## Appendix: Completeness of the event catalogue in adaptive kinetic Monte Carlo

### Definitions and statement

A state has finitely many escape channels $i=1,\dots,M$, with symmetry-equivalent channels counted separately. Channel $i$ has a constant positive rate $k_i^{\mathrm H}$ at the search temperature $T_{\mathrm H}$ and $k_i^{\mathrm L}$ at the simulation temperature $T_{\mathrm L}<T_{\mathrm H}$. The total rates and branching ratios are

$$K^{\mathrm H}=\sum_i k_i^{\mathrm H},\qquad K^{\mathrm L}=\sum_i k_i^{\mathrm L},\qquad p_i=\frac{k_i^{\mathrm H}}{K^{\mathrm H}},\qquad w_i=\frac{k_i^{\mathrm L}}{K^{\mathrm L}}.$$

The search records the channel of each escape and returns the system to the state. It ends when the time spent in the state reaches a value $t>0$ fixed in advance. The catalogue $C$ is the set of channels seen at least once. Its low-temperature rate and the missing fraction are

$$K_C=\sum_{i\in C}k_i^{\mathrm L},\qquad F=1-\frac{K_C}{K^{\mathrm L}}=\sum_{i\notin C}w_i .$$

Angle brackets denote averages over repeated searches.

A step is a pair $(i,\tau)$ of channel and waiting time. The *true step* is that of the complete dynamics at $T_{\mathrm L}$. The *catalogue step* selects $i\in C$ with probability $k_i^{\mathrm L}/K_C$ and, independently, an exponential waiting time of rate $K_C$. A catalogue step is *wrong* if it differs from the true step in channel or time. Since this depends on how the two are paired, $P_{\rm wrong}$ is defined as the smallest probability of a difference over all joint distributions with these two marginals. An empty catalogue makes no step and counts as wrong, in agreement with $F=1$.

Three statements are to be proved. First,

$$P(i\notin C)=e^{-k_i^{\mathrm H}t},\qquad \langle F\rangle=\frac{\sum_i k_i^{\mathrm L}\,e^{-k_i^{\mathrm H}t}}{\sum_i k_i^{\mathrm L}}. \tag{1}$$

Second, for $0<\delta<1$, a given channel that remains unseen obeys

$$k_i^{\mathrm H}<k^*\equiv\frac{\ln(1/\delta)}{t}\quad\text{with confidence }1-\delta. \tag{2}$$

The rate is a fixed number, and the confidence refers to repeated searches: the rule "assert this bound if channel $i$ is unseen" makes a false assertion with probability at most $\delta$. Third, for a given catalogue,

$$P_{\rm wrong}=F, \tag{3}$$

so that the chance of a wrong step averaged over searches is $\langle F\rangle$.

### Route A: competing clocks

**Premise.** Each channel has a clock that rings in a short interval $dt$ with probability $k_i\,dt+o(dt)$, whatever has happened before, where $k_i$ is its rate at the temperature in question. Different clocks are independent, and a ring is an escape through that channel.

**Missing fraction.** Let $S_i(t)$ be the probability that clock $i$ has not rung after search time $t$. The premise gives $S_i(t+dt)=S_i(t)(1-k_i^{\mathrm H}dt)+o(dt)$, hence

$$\frac{dS_i}{dt}=-k_i^{\mathrm H}S_i,\qquad S_i(0)=1,\qquad S_i(t)=e^{-k_i^{\mathrm H}t}.$$

Let $U_i$ equal 1 if channel $i$ is unseen and 0 otherwise. Then $F=\sum_i w_iU_i$ and $\langle U_i\rangle=S_i$, and linearity of the average gives $\langle F\rangle=\sum_i w_iS_i$, which is (1). Since $U_i^2=U_i$ and the $U_i$ are independent, the variance between searches is

$$\sigma_F^2=\sum_i w_i^2\,S_i(1-S_i). \tag{4}$$

**Confidence bound.** If $k_i^{\mathrm H}<k^*$, the assertion in (2) cannot be false. If $k_i^{\mathrm H}\ge k^*$, it is false whenever it is made, and it is made with probability

$$S_i(t)\le e^{-k^*t}=\delta.$$

In both cases the probability of a false assertion is at most $\delta$, which proves (2).

**Wrong step.** Start all clocks at $T_{\mathrm L}$ and consider a nonempty set $A$ of channels. Channel $i\in A$ wins the race within $A$ at time $\tau$ if it rings then and the other clocks of $A$ have not yet rung. The density of this outcome is

$$k_i^{\mathrm L}e^{-k_i^{\mathrm L}\tau}\prod_{j\in A,\;j\ne i}e^{-k_j^{\mathrm L}\tau}=\frac{k_i^{\mathrm L}}{K_A}\,K_Ae^{-K_A\tau},\qquad K_A=\sum_{j\in A}k_j^{\mathrm L}. \tag{5}$$

The race among all channels is the true step, and by (5) the race within $C$ has the distribution of the catalogue step. Run both races on the same clocks. If the overall winner belongs to $C$, it also wins within $C$ at the same time, and the steps coincide. Otherwise they differ, which has probability

$$\sum_{i\notin C}\int_0^\infty k_i^{\mathrm L}e^{-K^{\mathrm L}\tau}\,d\tau=\sum_{i\notin C}\frac{k_i^{\mathrm L}}{K^{\mathrm L}}=F.$$

This pairing shows that $P_{\rm wrong}\le F$. In any pairing, the true step leaves through an uncatalogued channel with probability $F$, and no catalogue step can then match it. Thus $P_{\rm wrong}\ge F$ as well, which proves (3).

### Route B: counting escapes and overlapping distributions

**Premise.** At either temperature, escapes form a single stream with a constant probability per unit time equal to the total rate. Each escape carries a channel label, drawn independently of the escape times and of the other labels. Label $i$ has probability $p_i$ at $T_{\mathrm H}$ and $w_i$ at $T_{\mathrm L}$.

**Missing fraction.** The probability $P_N(t)$ of $N$ escapes during the search obeys the master equation

$$\frac{dP_N}{dt}=K^{\mathrm H}\,(P_{N-1}-P_N),$$

with $P_{-1}=0$ and $P_0(0)=1$. Multiplying by $z^N$ and summing gives, for the generating function $G(z)=\sum_N P_Nz^N$,

$$\frac{\partial G}{\partial t}=K^{\mathrm H}(z-1)\,G,\qquad G(z)=e^{K^{\mathrm H}t\,(z-1)}. \tag{6}$$

Let $n_i$ count the escapes with label $i$. For given $N$ these counts are multinomial, with generating function $(\sum_i p_iz_i)^N$. Averaging over $N$, and using $\sum_i p_i=1$ and $p_iK^{\mathrm H}=k_i^{\mathrm H}$, gives

$$\Big\langle\prod_i z_i^{n_i}\Big\rangle=G\Big(\sum_i p_iz_i\Big)=\prod_i e^{k_i^{\mathrm H}t\,(z_i-1)}. \tag{7}$$

Setting $z_i=0$ and all other arguments to 1 selects the searches with $n_i=0$, so that

$$P(i\notin C)=G(1-p_i)=e^{-k_i^{\mathrm H}t}.$$

Now draw one further label $J$ from the low-temperature distribution, independently of the search. For a given catalogue, $J$ falls outside $C$ with probability $F$, so its overall probability of doing so is $\langle F\rangle$. Conditioning on $J$ instead of on $C$ gives the same probability as

$$\langle F\rangle=\sum_j P(J=j)\,P(j\notin C)=\sum_j w_j\,G(1-p_j). \tag{8}$$

Inserting (6) yields (1).

**Confidence bound.** By (7), $n_i$ is a Poisson variable of mean $k_i^{\mathrm H}t$. Neyman's construction gives a one-sided confidence set of coverage at least $1-\delta$: for an observed count $n$, retain each trial rate $k$ under which a count of $n$ or fewer has probability greater than $\delta$,

$$e^{-kt}\sum_{m=0}^{n}\frac{(kt)^m}{m!}>\delta .$$

For an unseen channel $n=0$, and the condition becomes $kt<\ln(1/\delta)$, which is (2).

**Wrong step.** The true step has the density $f(i,\tau)=w_iK^{\mathrm L}e^{-K^{\mathrm L}\tau}=k_i^{\mathrm L}e^{-K^{\mathrm L}\tau}$. The catalogue step has the density $g(i,\tau)=k_i^{\mathrm L}e^{-K_C\tau}$ for $i\in C$ and zero otherwise. By the maximal coupling theorem, the largest probability with which two random variables with densities on a common space can be made equal is the overlap of those densities:

$$1-P_{\rm wrong}=\sum_i\int_0^\infty\min(f,g)\,d\tau .$$

Because $K_C\le K^{\mathrm L}$, the minimum is $f$ for $i\in C$ at every $\tau$, and it is zero for $i\notin C$. Therefore

$$1-P_{\rm wrong}=\sum_{i\in C}\frac{k_i^{\mathrm L}}{K^{\mathrm L}}=1-F,$$

which proves (3). One minus the overlap is the total variation distance, so $F$ is also the largest error that the catalogue makes in the probability of any statement about one step.

### What each route assumes

**Both routes** assume the same finite set of channels at the two temperatures, with rates independent of the history. Every escape is detected and correctly assigned, the low-temperature rates of catalogued channels are known, and the true step is independent of the search.

Both need a duration fixed in advance for (1). A search stopped at its first escape misses channel $i$ with probability $1-p_i$, whereas the average of $e^{-k_i^{\mathrm H}t}$ over its random duration is the larger number $1/(1+p_i)$. Equation (3) is conditional on $C$ and holds however the search was stopped.

In both routes (2) concerns one channel. If $m$ channels have $k_i^{\mathrm H}\ge k^*$, the union bound limits the probability of missing at least one of them to $m\delta$.

**Route A** needs an exponential first-ring time for each channel separately to obtain (1) and (2). These two results therefore survive correlations between the high-temperature clocks. Independence enters in the variance (4) and in the race (5).

**Route B** postulates no separate clocks. It needs labels that are independent of one another and of the times. The constant total escape rate enters the search through (6), so (8) holds for any distribution of $N$ that is independent of the labels. A search of a fixed number $N$ of escapes has $G(z)=z^N$ and $\langle F\rangle=\sum_i w_i(1-p_i)^N$. Route B also invokes Neyman's construction and the coupling theorem, where Route A argues directly.

Each route derives the independence that the other postulates: (5) factorises into a channel probability and a time density, and (7) factorises over channels.

**Neither route** assumes a temperature dependence of the rates. Adding one bounds the sum in (1) without knowledge of the individual channels. Suppose that $k_i=\nu_ie^{-E_i/k_{\mathrm B}T}$, with temperature-independent barriers $E_i$ and prefactors $\nu_i\ge\nu_{\min}$, and put $r=T_{\mathrm H}/T_{\mathrm L}$. Then $k_i^{\mathrm L}=\nu_i^{1-r}(k_i^{\mathrm H})^r\le k_i^{\mathrm H}\,(k_i^{\mathrm H}/\nu_{\min})^{r-1}$. The function $k^{r-1}e^{-kt}$ is largest at $k=(r-1)/t$, so

$$\langle F\rangle\le\frac{K^{\mathrm H}}{K^{\mathrm L}}\left(\frac{r-1}{e\,\nu_{\min}t}\right)^{r-1}. \tag{9}$$

### A model of an adatom and a dimer on Al(100)

Consider a model state containing one adatom and one dimer on the (100) face of an aluminium line. The four classes of moves in the table, their channel numbers and their Arrhenius barriers are assumed, and the results are those of the model. All channels have the assumed prefactor $\nu=k_{\mathrm B}\Theta_{\mathrm D}/h$, with $h$ the Planck constant. The compiled Debye temperature of Al, $\Theta_{\mathrm D}$ = 428 K (listed by Wikipedia), gives $\nu$ = 8.92 × 10¹² s$^{-1}$. The search lasts 0.2 ns at 600 K, and the simulation runs at 300 K. Rates and probabilities in the table are per channel, and the last column is summed over the class.

| Move | Channels | Barrier (eV) | $k^{\mathrm H}$ (s$^{-1}$) | $k^{\mathrm L}$ (s$^{-1}$) | Probability unseen | Contribution to $\langle F\rangle$ |
|---|---|---|---|---|---|---|
| Adatom exchange | 4 (assumed) | 0.25 (assumed) | 7.09 × 10¹⁰ | 5.63 × 10⁸ | 7.01 × 10⁻⁷ | 6.12 × 10⁻⁷ |
| Concerted dimer exchange | 4 (assumed) | 0.30 (assumed) | 2.69 × 10¹⁰ | 8.14 × 10⁷ | 0.00457 | 5.77 × 10⁻⁴ |
| Adatom hop | 4 (assumed) | 0.45 (assumed) | 1.48 × 10⁹ | 2.46 × 10⁵ | 0.744 | 2.84 × 10⁻⁴ |
| Concerted dimer hop | 2 (assumed) | 0.60 (assumed) | 8.14 × 10⁷ | 743 | 0.984 | 5.67 × 10⁻⁷ |

On average 4.96 of the 14 channels remain unseen, yet the mean chance of a wrong step is $\langle F\rangle$ = 8.62 × 10⁻⁴. The bound (9) with $\nu_{\min}=\nu$ is 0.0318. The concerted dimer exchange contributes most, although it is less likely to be missed than either hop. Equation (4) gives $\sigma_F$ = 0.00428, which exceeds the mean.

For $\delta$ = 0.05, equation (2) gives $k^*$ = 1.50 × 10¹⁰ s$^{-1}$. At this confidence a given unseen channel has a barrier above $k_{\mathrm B}T_{\mathrm H}\ln(\nu/k^*)$ = 0.330 eV. By (1), lowering $\langle F\rangle$ to 0.0001 requires a search time of 0.908 ns.

A steep fall of $\langle F\rangle$ with search time, as the two exchange moves are found, gives way to a shoulder where the slower adatom hop dominates and sets the time needed to reach the target. The figure shows this for the model at $T_{\mathrm H}$ = 600 K and $T_{\mathrm L}$ = 300 K, together with the bound (9) and the mean fraction of channels still unseen. Both lie far above $\langle F\rangle$ along the shoulder, where the unseen channels carry very little of the low-temperature rate.

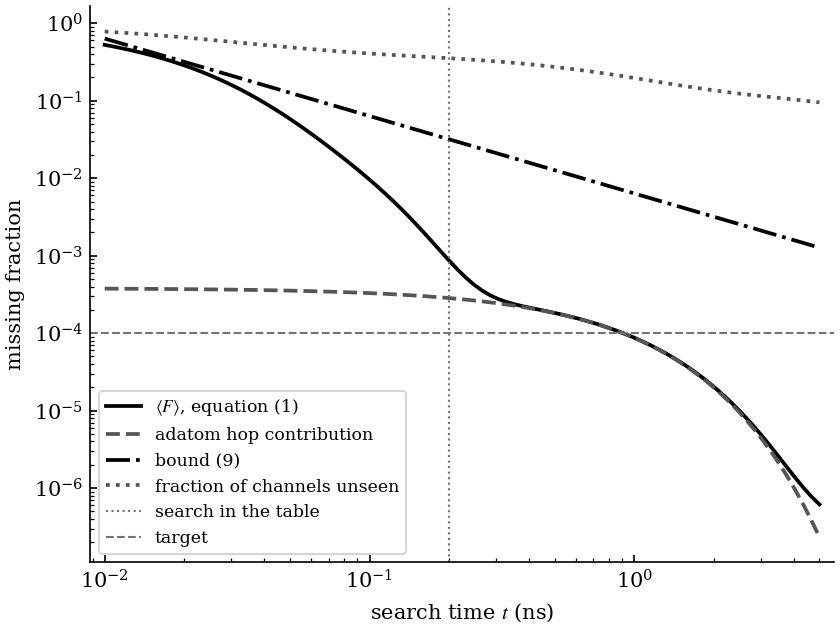

